# Solute depletion by segregation in a finite copper line

## Premises and conventions

I treat a copper line as a closed inventory of solute. The interior of its grains and its interfaces share a fixed number of solute atoms, and I want the fraction that stays in the interior at equilibrium. My premises are these.

1. The line has $N_b$ interior (bulk) sites and $N_i$ interface sites. Each site holds one atom, either copper or solute. I write $a = N_i/N_b$ for the number of interface sites per bulk atom.
2. No solute enters or leaves the line, and none forms a separate phase. The total number of solute atoms $N_s$ is fixed.
3. All interface sites are equivalent. Moving a solute atom from the interior to an interface site, in exchange for a copper atom, releases a free energy $G_b > 0$. This quantity excludes the entropy of mixing and doesn't depend on composition, so solute atoms don't interact.
4. Within each of the two sets of sites the atoms are randomly mixed, and the site numbers are large enough for the leading form of Stirling's formula.
5. The line is at equilibrium at temperature $T$.
6. The interior is dilute, $x \ll 1$. I bring this premise in after the general equilibrium condition.

With $n_b$ solute atoms in the interior and $n_i$ at the interfaces, I define

$$x = \frac{n_b}{N_b}, \qquad \theta = \frac{n_i}{N_i}, \qquad x_0 = \frac{N_s}{N_b}, \qquad 0 < x_0 < 1 .$$

Here $x_0$ is the total solute per *bulk* atom. The atomic fraction of solute in the whole line has all $N_b + N_i$ atoms in its denominator, so it is

$$c = \frac{N_s}{N_b+N_i} = \frac{x_0}{1+a}.$$

## Step 1: solute balance

Conservation reads $N_s = n_b + n_i$. I divide by $N_b$ and use $n_i/N_b = (N_i/N_b)(n_i/N_i) = a\theta$:

$$x_0 = x + a\theta. \tag{1}$$

This leaves one free variable. I choose $\theta$, so that $x = x_0 - a\theta$ and $dx/d\theta = -a$.

## Step 2: free energy

The number of ways to place $n$ solute atoms on $N$ sites is $\binom{N}{n}$. Stirling's formula $\ln N! \simeq N\ln N - N$ gives

$$\ln\binom{N}{n} \simeq N\ln N - n\ln n - (N-n)\ln(N-n) = -N\,s(n/N),$$

$$s(u) = u\ln u + (1-u)\ln(1-u).$$

The part of the free energy without mixing entropy is a constant minus $n_i G_b$, because the total solute content is fixed. Dividing the whole free energy by $N_b k_B T$ and dropping the constant, I get

$$\varphi(\theta) = -a\beta\theta + s(x_0 - a\theta) + a\,s(\theta), \qquad \beta = \frac{G_b}{k_BT}. \tag{2}$$

## Step 3: equilibrium condition

Since $s'(u) = \ln[u/(1-u)]$, the chain rule gives

$$\frac{d\varphi}{d\theta} = a\left[-\beta + \ln\frac{\theta}{1-\theta} - \ln\frac{x}{1-x}\right]. \tag{3}$$

A second differentiation, with $s''(u) = 1/[u(1-u)]$, gives

$$\frac{d^2\varphi}{d\theta^2} = \frac{a}{\theta(1-\theta)} + \frac{a^2}{x(1-x)} > 0 .$$

So $\varphi$ is convex. Its slope tends to $-\infty$ as $\theta \to 0$. It tends to $+\infty$ at the upper end of the allowed range, where either the interface fills ($\theta\to1$) or the interior empties ($x\to0$). There is therefore one stationary point, and it is the minimum. Setting (3) to zero and exponentiating,

$$\frac{\theta}{1-\theta} = K\,\frac{x}{1-x}, \qquad K = e^{\beta} = \exp\!\left(\frac{G_b}{k_BT}\right). \tag{4}$$

The constant $K$ is dimensionless, and $K>1$ because $G_b>0$.

## Step 4: the dilute interior

Now I use premise 6 and replace $x/(1-x)$ by $x$. Because $x = (1-x)\cdot x/(1-x)$, this lowers the right-hand side of (4) by the fraction $x$, which (1) bounds by $x_0$. Then $\theta/(1-\theta) = Kx$. Multiplying out gives $\theta = Kx - Kx\theta$, and hence

$$\theta = \frac{Kx}{1+Kx}. \tag{5}$$

I haven't assumed that $Kx$ is small. A dilute interior can coexist with a well-filled interface when $K$ is large.

## Step 5: the quadratic

I put (5) into (1):

$$x_0 = x + \frac{aKx}{1+Kx}. \tag{6}$$

Multiplication by $1+Kx$, which is positive, gives

$$x_0 + Kx_0x = x + Kx^2 + aKx .$$

Collecting powers of $x$,

$$\boxed{\,Kx^2 + (1 + aK - Kx_0)\,x - x_0 = 0\,} \tag{7}$$

## Step 6: choosing the root

I call the left-hand side of (7) $P(x)$ and set $B = 1 + aK - Kx_0$. The product of the two roots is $-x_0/K < 0$, so the roots are real, one positive and one negative. A site fraction can't be negative, which selects

$$x = \frac{-B + \sqrt{B^2 + 4Kx_0}}{2K}. \tag{8}$$

Multiplying numerator and denominator by $B + \sqrt{B^2+4Kx_0}$, which is positive because the square root exceeds $|B|$, gives the equivalent form

$$x = \frac{2x_0}{B + \sqrt{B^2+4Kx_0}}. \tag{9}$$

For $B>0$ I evaluate (9), since its denominator is a sum of positive terms and no subtraction of nearly equal numbers occurs.

The root also respects the inventory. At the two ends of the interval from $0$ to $x_0$,

$$P(0) = -x_0 < 0, \qquad P(x_0) = aKx_0 > 0,$$

so $0 < x < x_0$. The interior is depleted, but not emptied, at any finite $K$.

## Step 7: what the root says about depletion

**Size of the depletion.** Dividing (6) by $x$ and inverting,

$$\frac{x}{x_0} = \left[1 + \frac{aK}{1+Kx}\right]^{-1}. \tag{10}$$

As $x_0\to0$, $x$ goes to zero too, and the retained fraction becomes $1/(1+aK)$. For any positive $x$ the term $aK/(1+Kx)$ is smaller than $aK$. The depleted fraction, meaning the share of the solute held at the interfaces, therefore obeys

$$1 - \frac{x}{x_0} < \frac{aK}{1+aK}. \tag{11}$$

The product $aK$ sets the largest possible depletion. Filling of the interface reduces it.

**Response to added solute.** Differentiating (6) with respect to $x$ at fixed $a$ and $K$, then inverting,

$$\frac{\partial x}{\partial x_0} = \left[1 + \frac{aK}{(1+Kx)^2}\right]^{-1}. \tag{12}$$

This lies between 0 and 1: added solute raises the interior fraction, but by less than the amount added.

**Response to more interface.** Differentiating (6) with respect to $a$ at fixed $x_0$ and $K$,

$$0 = \left[1 + \frac{aK}{(1+Kx)^2}\right]\frac{\partial x}{\partial a} + \frac{Kx}{1+Kx},$$

$$\frac{\partial x}{\partial a} = -\frac{\theta}{1 + aK/(1+Kx)^2} < 0. \tag{13}$$

More interface per bulk atom leaves less solute in the interior.

**Strong binding.** I let $K\to\infty$ at fixed $a$ and $x_0$ in the algebraic root.

- If $x_0 < a$, then $B/K \to a - x_0 > 0$. Equation (9) gives $Kx \to x_0/(a-x_0)$, so $x\to0$ and $\theta\to x_0/a$. The interfaces take up the whole inventory.
- If $x_0 > a$, then $B/K \to -(x_0-a)$. Equation (8) gives $x \to x_0 - a$, and $\theta\to1$. The interfaces are full and the surplus stays inside.

**Dose for a chosen occupancy.** Solving (5) for $x$ gives $x = \theta/[K(1-\theta)]$. With (1), the required inventory is

$$x_0(\theta) = \frac{\theta}{K(1-\theta)} + a\theta. \tag{14}$$

Half occupancy needs $x_0 = 1/K + a/2$. The second term is the solute stored at the interfaces, and a calculation with an unlimited solute reservoir would omit it.

## Step 8: checking the dilute step

I can also keep $1-x$ in (4). Solving for the occupancy then gives $\theta = Kx/[1+(K-1)x]$, and the balance (1) becomes

$$Q(x) = (K-1)x^2 + [1 + aK - (K-1)x_0]\,x - x_0 = 0. \tag{15}$$

Comparing coefficients, $Q(x) = P(x) + x(x_0-x)$. At the dilute root $P=0$, so $Q>0$ there, while $Q(0)=-x_0<0$. The positive root of (15) thus lies below the root of (7): the dilute form slightly overstates the solute left inside, by an amount I compute below.

## Step 9: interface sites per bulk atom in a line

I take a rectangular line of width $w$ and height $h$, cut by flat boundaries that span its cross-section at spacing $d$. One repeat segment has interior volume $whd$. Each boundary is shared by two segments, so a segment owns boundary area $wh$. Its four side walls have area $2(w+h)d$.

I assign the same areal density $\sigma$ of segregation sites and the same $G_b$ to boundaries and walls. Interface sites are counted separately from the interior sites, whose volume density is $n$. Then

$$a = \frac{\sigma\,[wh + 2(w+h)d]}{n\,whd} = \frac{\sigma}{n}\left(\frac1d + \frac2w + \frac2h\right). \tag{16}$$

Scaling all three lengths down by a common factor raises $a$ by that factor. By (13), the interior fraction falls at fixed $x_0$ and $K$.

## Numerical illustration: a model Cu–Sn line

I take a model Cu–Sn line with grain length $d =$ 30 nm, width $w =$ 30 nm and height $h =$ 60 nm, held at 300 °C, or 573.15 K. The total tin content is $x_0 =$ 0.01 per bulk atom.

The remaining parameters are assumed: a binding free energy $G_b =$ 0.25 eV, an interface site density $\sigma =$ 15 nm⁻² and an interior site density $n =$ 85 nm⁻³. The results belong to this model.

From (16) and (4),

- $a =$ 0.0235
- $\beta =$ 5.06
- $K =$ 158
- $aK =$ 3.71

The linear coefficient is $B =$ 3.14, which is positive, so I use (9). It gives an interior fraction $x =$ 0.00280, and (5) gives an interface occupancy $\theta =$ 0.306. The inventory divides as follows.

| Location | Sites per bulk atom | Solute per bulk atom | Share of solute (%) |
|---|---:|---:|---:|
| Grain interior | 1 | 0.00280 | 28.0 |
| Grain boundaries | 0.00588 | 0.00180 | 18.0 |
| Side walls | 0.0176 | 0.00540 | 54.0 |

The interfaces hold 72.0 % of the line's solute. The bound (11) is 78.8 % for this line. More than half of the tin sits at interfaces, although fewer than half of the interface sites hold tin.

Total tin content $x_0$ is varied in the figure, which shows the share of tin held at the interfaces and their occupancy $\theta$, with the line's dimensions, the temperature of 300 °C and $G_b =$ 0.25 eV held fixed. At small $x_0$ the share approaches the bound (11), and it falls as the interfaces fill. The two curves cross at $x_0 = a =$ 0.0235, where the line holds as many tin atoms as interface sites.

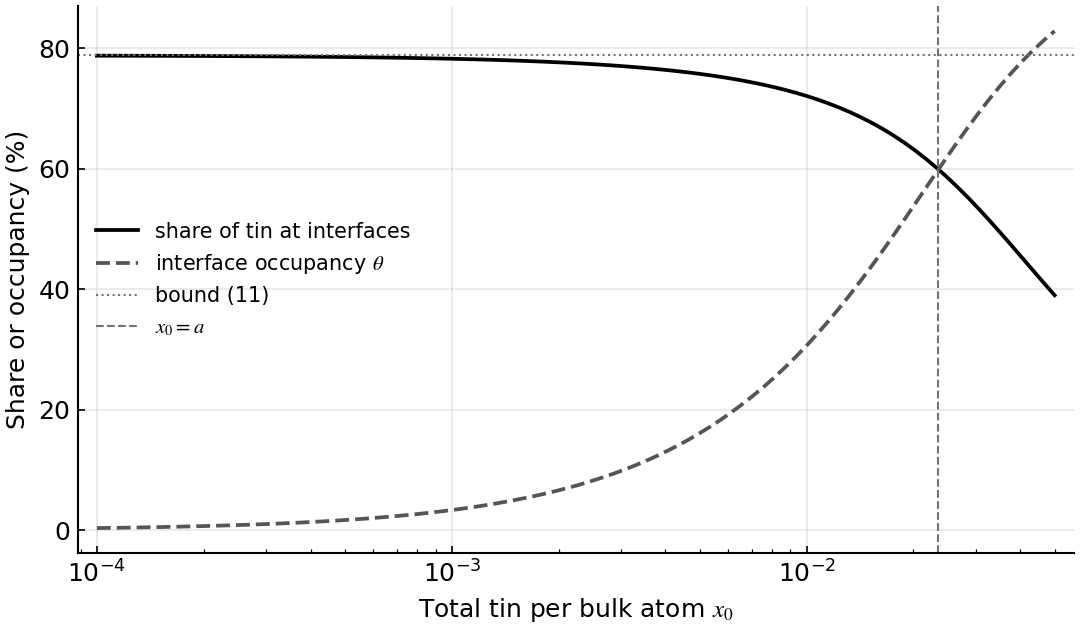

By (14), half occupancy would require $x_0 =$ 0.0181, which corresponds to an atomic fraction $c =$ 1.77 % in the whole line.

The positive root of (15) is $x =$ 0.002791, against 0.002796 from the dilute quadratic. The dilute step raises the calculated interior fraction by 0.18 %.